# Validity limit of the Rayleigh hypothesis for a sinusoidal grating

Above the crests of a grating, the scattered field is a sum of outgoing and evanescent plane waves, the Rayleigh series. The **Rayleigh hypothesis** states that the same series converges and represents the field all the way down to the surface, grooves included.

We derive when this is true for the perfectly conducting profile $z=a\cos(2\pi x/p)$. Steps 1 to 3 show that the series converges above a certain height, step 4 shows that it diverges below that height, and step 5 compares that height with the bottom of the grooves.

## Premises and conventions

1. A perfect conductor fills $z<a\cos Kx$, with $K=2\pi/p$ and $a>0$. Vacuum lies above it. The pitch is $p$ and the peak-to-valley depth is $d=2a$.
2. A plane wave of wavelength $\lambda$ and time factor $e^{-i\omega t}$ arrives in the $xz$ plane at an angle $\theta$ to the $z$ axis, with $|\theta|<\pi/2$. Its electric field points along the grooves. The total electric field $u$ then obeys the Helmholtz equation and vanishes on the surface.
3. The field is smooth up to the surface and has the Bloch phase of the incident wave. Its scattered part is outgoing or decaying as $z\to\infty$.
4. No diffraction order is grazing, so none of the $\beta_n$ defined below is zero.

We use the dimensionless quantities

$$X=Kx,\qquad Z=Kz,\qquad h=Ka=\frac{\pi d}{p},\qquad \kappa=\frac{p}{\lambda}.$$

The surface is $Z=f(X)=h\cos X$, and the field obeys $(\partial_X^2+\partial_Z^2+\kappa^2)u=0$. Order $n$ has the wave numbers

$$\alpha_n=\kappa\sin\theta+n,\qquad \beta_n=\sqrt{\kappa^2-\alpha_n^2}.$$

Finitely many orders propagate and have $\beta_n>0$; the order $n=0$ is among them. The others are evanescent, with $\beta_n=i\gamma_n$ and $\gamma_n>0$. For large $|n|$ we have $\gamma_n=|n|+O(1)$. The letter $C$ denotes a constant that is independent of $n$ and may change from line to line.

Write $u=u_i+u_s$, with the incident wave $u_i=e^{i\alpha_0X-i\beta_0Z}$. For $Z>h$, the function $e^{-i\alpha_0X}u_s$ is periodic in $X$, and its Fourier coefficients obey $u_n''+\beta_n^2u_n=0$. Premise 3 selects the solution $e^{i\beta_nZ}$, which gives the Rayleigh series

$$u_s=\sum_{n=-\infty}^{\infty}R_n\,e^{i\alpha_nX+i\beta_nZ},\qquad Z>h. \tag{1}$$

We call the series convergent when its parts with $n\ge0$ and $n<0$ both converge.

**Continuation property.** Suppose that $|R_n|\le Ce^{|n|Z_1}$ for some $Z_1<h$. For $Z>Z_1$ the terms of (1) and of its derivatives then fall geometrically, so the sum solves the Helmholtz equation there. Solutions of that equation are real-analytic. The sum and $u_s$ agree for $Z>h$, so they agree throughout the connected region $Z>\max(Z_1,f(X))$. By continuity, the sum equals $-u_i$ on each part of the surface that lies above $Z_1$.

## Step 1. The amplitudes as surface integrals

Label the surface points by $(\xi,f(\xi))$ and define

$$\psi(\xi)=Du\big|_{\text{surface}},\qquad D=\partial_Z-f'(\xi)\,\partial_X .$$

This is the upward normal derivative of $u$ times the arc length per unit $\xi$, so it is proportional to the surface current. By premise 3, $\varphi(\xi)=e^{-i\alpha_0\xi}\psi(\xi)$ has period $2\pi$.

The outgoing Green function with the same Bloch phase, normalised so that $(\nabla^2+\kappa^2)G=-\delta$ near the origin, is

$$G(X,Z)=\frac i4\sum_m e^{2\pi im\alpha_0}H_0(\kappa r_m)=\frac{i}{4\pi}\sum_n\frac{e^{i\alpha_nX+i\beta_n|Z|}}{\beta_n}.$$

Here $r_m^2=(X-2\pi m)^2+Z^2$, and $H_\nu$ is the Hankel function of the first kind. The two forms are related by Poisson summation, and premise 4 keeps the denominators nonzero.

Apply Green's second identity to one period of the vacuum region. The two side boundaries cancel by the Bloch condition, the top boundary supplies $u_i$, and the surface term containing $u$ vanishes. What remains is

$$u(X,Z)=u_i-\int_0^{2\pi}G\big(X-\xi,\,Z-f(\xi)\big)\,\psi(\xi)\,d\xi. \tag{2}$$

For $Z>h$ we have $|Z-f|=Z-f$. Inserting the plane-wave form of $G$ and comparing with (1) gives

$$R_n=-\frac{i}{4\pi\beta_n}\int_0^{2\pi}\varphi(\xi)\,e^{-in\xi-i\beta_nh\cos\xi}\,d\xi. \tag{3}$$

Equation (3) does not use the Rayleigh hypothesis. To bound it at large $|n|$ we will move the path into the complex $\xi$ plane, which requires a strip in which $\varphi$ is analytic.

## Step 2. The current is analytic in a strip

**Claim.** If $s>0$ and $h\sinh s<1$, then $\varphi$ continues analytically to the strip $|\operatorname{Im}\xi|\le s$.

**An integral equation.** Apply $D$ to (2) and approach the surface from above. By the jump relation for a single-layer potential, $D$ acting on the integral tends to $-\psi/2$ plus the integral of $DG\,\psi$ taken on the surface. Hence $\psi=2Du_i-2\int DG\,\psi\,d\xi'$, where $\xi'$ labels the source point. Use $H_0'=-H_1$, and let the sum over $m$ extend the integral to the whole line. With $\sigma=\xi-\xi'$ this gives

$$\varphi=g+A\varphi,\qquad g(\xi)=-2i(\beta_0-\alpha_0h\sin\xi)\,e^{-i\beta_0h\cos\xi}, \tag{4}$$

$$(A\varphi)(\xi)=\frac{i\kappa}{2}\int_{-\infty}^{\infty}\frac{H_1(\kappa r)}{r}\big[f(\xi)-f(\xi-\sigma)-\sigma f'(\xi)\big]e^{-i\alpha_0\sigma}\varphi(\xi-\sigma)\,d\sigma .$$

The distance between the two surface points is

$$r=|\sigma|\sqrt{1+q^2},\qquad q=\frac{f(\xi)-f(\xi-\sigma)}{\sigma}.$$

**The kernel in the strip.** Let $\xi=v+iw$ with $|w|\le s$, and keep $\sigma$ real. The quotient $q$ is the mean of $f'$ along a horizontal segment. Since $\operatorname{Im}f'(v+iw)=-h\cos v\sinh w$, we have $|\operatorname{Im}q|\le h\sinh s$, and therefore

$$\operatorname{Re}(1+q^2)\ge1-h^2\sinh^2s>0.$$

The square root thus meets no branch point, and the kernel is analytic in $\xi$ throughout the strip. Two limits of $\sigma$ remain to be checked.

- As $\sigma\to0$, the bracket is $O(\sigma^2)$ and $H_1(\kappa r)/r$ is $O(\sigma^{-2})$, so the kernel stays bounded.
- As $\sigma\to\pm\infty$, the kernel is a bounded function of $\xi$ times $|\sigma|^{-1/2}e^{i(\kappa\mp\alpha_0)|\sigma|}$, plus $O(|\sigma|^{-3/2})$. By premise 4, neither $\kappa-\alpha_0$ nor $\kappa+\alpha_0$ is an integer. Dirichlet's test then shows that the sum of the kernel over successive periods converges uniformly.

On each horizontal line of the strip, $A$ is therefore an integral operator over one period with a bounded kernel, and such an operator is compact on square-integrable functions.

**From the kernel to the solution.** Let $\mathcal H_0$ be the Hilbert space of periodic square-integrable functions on the real line. Let $\mathcal H_s$ be the space of periodic functions analytic for $|w|<s$, with the square-integral norm taken on the two lines $w=\pm s$. By the preceding paragraphs, $A$ maps each space into itself and is compact on both.

Let $P$ be the projection onto the harmonics $e^{in\xi}$ with $|n|\le N$. By compactness, we can choose $N$ so large that $B=(1-P)A$ has norm below 1 on both spaces. Equation (4) reads $(1-B)\varphi=g+PA\varphi$, so

$$\varphi=\sum_{j=0}^{\infty}B^j\,(g+PA\varphi).$$

The function $g$ is entire and $PA\varphi$ is a trigonometric polynomial, so both lie in $\mathcal H_s$. The sum therefore converges in $\mathcal H_s$, and $\varphi$ is analytic for $|w|<s$. The inequality $h\sinh s<1$ is strict, so the same argument works for a slightly larger $s$. This proves the claim for the closed strip.

## Step 3. Convergence above a critical height

For an evanescent order, the exponential in (3) is $e^{-in\xi+\gamma_nh\cos\xi}$. Move the path to $w=-s$ for $n>0$ and to $w=+s$ for $n<0$. Cauchy's theorem allows this by step 2, and the two vertical end pieces cancel by periodicity.

On the new path $|e^{-in\xi}|=e^{-|n|s}$ and $\operatorname{Re}\cos\xi=\cos v\cosh s\le\cosh s$. With $\gamma_n=|n|+O(1)$ we obtain

$$|R_n|\le C\,e^{|n|F(s)},\qquad F(s)=h\cosh s-s. \tag{5}$$

The function $F$ is convex, and $F'(s)=h\sinh s-1$ vanishes at $s_0=\operatorname{arsinh}(1/h)$. Every $s$ between 0 and $s_0$ meets the condition of step 2, so $F(s)$ in (5) can be brought as close as we wish to its minimum. Since $h\cosh s_0=\sqrt{1+h^2}$, that minimum is

$$Z_*=F(s_0)=\sqrt{1+h^2}-\operatorname{arsinh}\frac1h . \tag{6}$$

It satisfies $Z_*<F(0)=h$. By the continuation property, **the series converges for $Z>Z_*$ and equals $u_s$ at all such points in the vacuum.**

## Step 4. Divergence below that height

Suppose that the series converges at one point of height $Z_1<Z_*$. Its terms are then bounded there, so $|R_n|\le Ce^{|n|Z_1}$. We show that this leads to a contradiction.

Because $Z_1<h$, the continuation property gives the boundary condition near the crest. For real $\xi$ near 0,

$$e^{i\alpha_0\xi-i\beta_0h\cos\xi}+\sum_nR_n\,e^{i\alpha_n\xi+i\beta_nh\cos\xi}=0. \tag{7}$$

For $\xi=v+iw$ in any bounded set, the evanescent terms are at most

$$C\exp\big[|n|\,(Z_1+|w|-h\cos v\cosh w)\big].$$

On the imaginary axis, the round bracket equals $Z_1-F(|w|)\le Z_1-Z_*<0$. The series in (7) therefore converges locally uniformly in a neighbourhood of the whole imaginary axis, and its sum is analytic there. By the identity theorem, (7) holds along that axis. Put $\xi=iw$ and multiply by $e^{\alpha_0w}$:

$$e^{-i\beta_0h\cosh w}+\sum_nR_n\,e^{-nw}\,e^{i\beta_nh\cosh w}=0. \tag{8}$$

Now let $w\to+\infty$ and take the orders in groups.

- **Evanescent orders.** There is a constant $c>0$ with $\gamma_n\ge c|n|$ for all of them. Their sum is bounded by $C\sum_{n\ge1}e^{n(Z_1+w-ch\cosh w)}$, which tends to zero.
- **Propagating orders with $n>0$.** There are finitely many, and each has modulus $|R_n|e^{-nw}$, which tends to zero.
- **Propagating orders with $n<0$.** Each has modulus $|R_n|e^{|n|w}$. The most negative order with $R_n\ne0$ would outgrow every other term of (8), so all these amplitudes must be zero.

The incident wave and the order $n=0$ are left, and (8) requires

$$R_0+e^{-2i\beta_0h\cosh w}\to0 .$$

This is impossible: $R_0$ is a constant, while the exponential keeps circling the unit circle because $\beta_0h>0$. Hence **the series diverges at every point with $Z<Z_*$.**

Together with (5), this fixes the behaviour of the high orders:

$$\limsup_{|n|\to\infty}|R_n|^{1/|n|}=e^{Z_*}. \tag{9}$$

A larger value would violate (5), and a smaller one would make the series converge below $Z_*$.

## Step 5. The limit on the depth

The groove bottoms lie at $Z=-h$. The hypothesis therefore holds if $Z_*+h<0$ and fails if $Z_*+h>0$.

From (6), $dZ_*/dh=\sqrt{1+h^2}/h>0$. The sum $Z_*+h$ thus rises monotonically from $-\infty$ at $h\to0$ to $+\infty$ at $h\to\infty$, and it has a single zero $h_c$. Substituting $h=1/\sinh s_0$ turns $Z_*+h=0$ into

$$\frac{1+\cosh s_0}{\sinh s_0}=s_0,\qquad\text{that is,}\qquad s_0\tanh\frac{s_0}{2}=1. \tag{10}$$

The positive root is $s_0=$ 1.5434, which gives $h_c=1/\sinh s_0=$ 0.4477.

**Result.** Under premises 1 to 4, the Rayleigh series represents the field down to the whole surface if

$$\frac{2\pi a}{p}<h_c,\qquad\text{equivalently}\qquad \frac dp<\frac{h_c}{\pi},$$

where $h_c/\pi=$ 0.1425. For $2\pi a/p>h_c$ it diverges in the lower part of each groove. At $h=h_c$ it converges above the level of the groove bottoms, and the argument leaves the bottoms themselves undecided. Neither $\kappa$ nor $\theta$ appears in (6), so the limit is independent of wavelength and angle of incidence.

## Numerical illustration

Take an aluminium-coated holographic grating of pitch 800 nm, lit at normal incidence at the infrared wavelength 2000 nm, with the electric field along the grooves. We assume a sinusoidal profile and treat the coating as a perfect conductor, so the numbers below belong to this model. Here $\kappa=$ 0.40, which lies between 0 and 1. All orders with $n\ne0$ are therefore evanescent, and premise 4 is met.

The critical depth is $d_c=h_cp/\pi=$ 114 nm. The table compares one grating on each side of it. The critical height in physical units is $z_*=pZ_*/2\pi$, measured from the mean plane. By (9), $\rho=e^{Z_*+h}$ is the upper limit of the $|n|$-th root of the size of term $n$ at the groove bottom, so $\rho<1$ means convergence there and $\rho>1$ means divergence.

| Quantity | Shallow grating | Deep grating |
|---|---|---|
| Depth $d$ (nm) | 80 | 160 |
| $h=\pi d/p$ | 0.314 | 0.628 |
| Groove bottom $-a$ (nm) | -40.0 | -80.0 |
| Critical height $z_*$ (nm) | -105.2 | -8.1 |
| $\rho$ | 0.599 | 1.76 |

For the shallow grating, $z_*$ lies 65.2 nm below the groove bottoms, and the series gives the field everywhere in the vacuum.

For the deep grating, the series gives the field above $z_*$ and diverges in the lowest 71.9 nm of each groove. The surface lies in this layer wherever $h\cos X<Z_*$. That is a fraction $1-\arccos(Z_*/h)/\pi$ of each period, or 46.8 percent.

The height $z_*$ above which the series converges is plotted from (6) against the depth $d$ at the fixed pitch of 800 nm, together with the heights $\pm a$ of the crests and groove bottoms. As the grooves deepen, $z_*$ rises while the bottoms fall, and the two cross at $d_c=$ 114 nm. Beyond this depth the series diverges in the widening layer between $-a$ and $z_*$, whose top always stays below the crests.

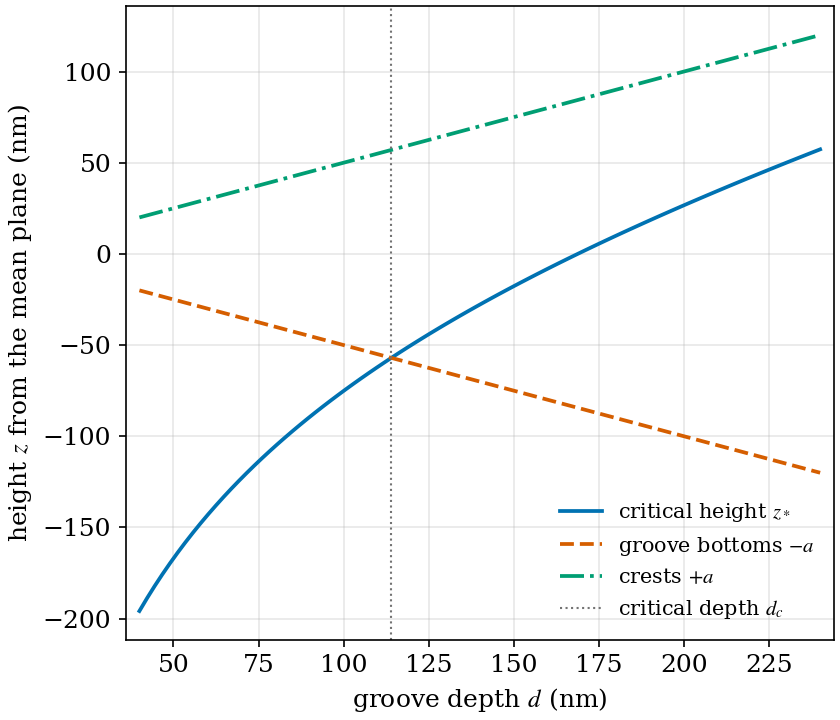

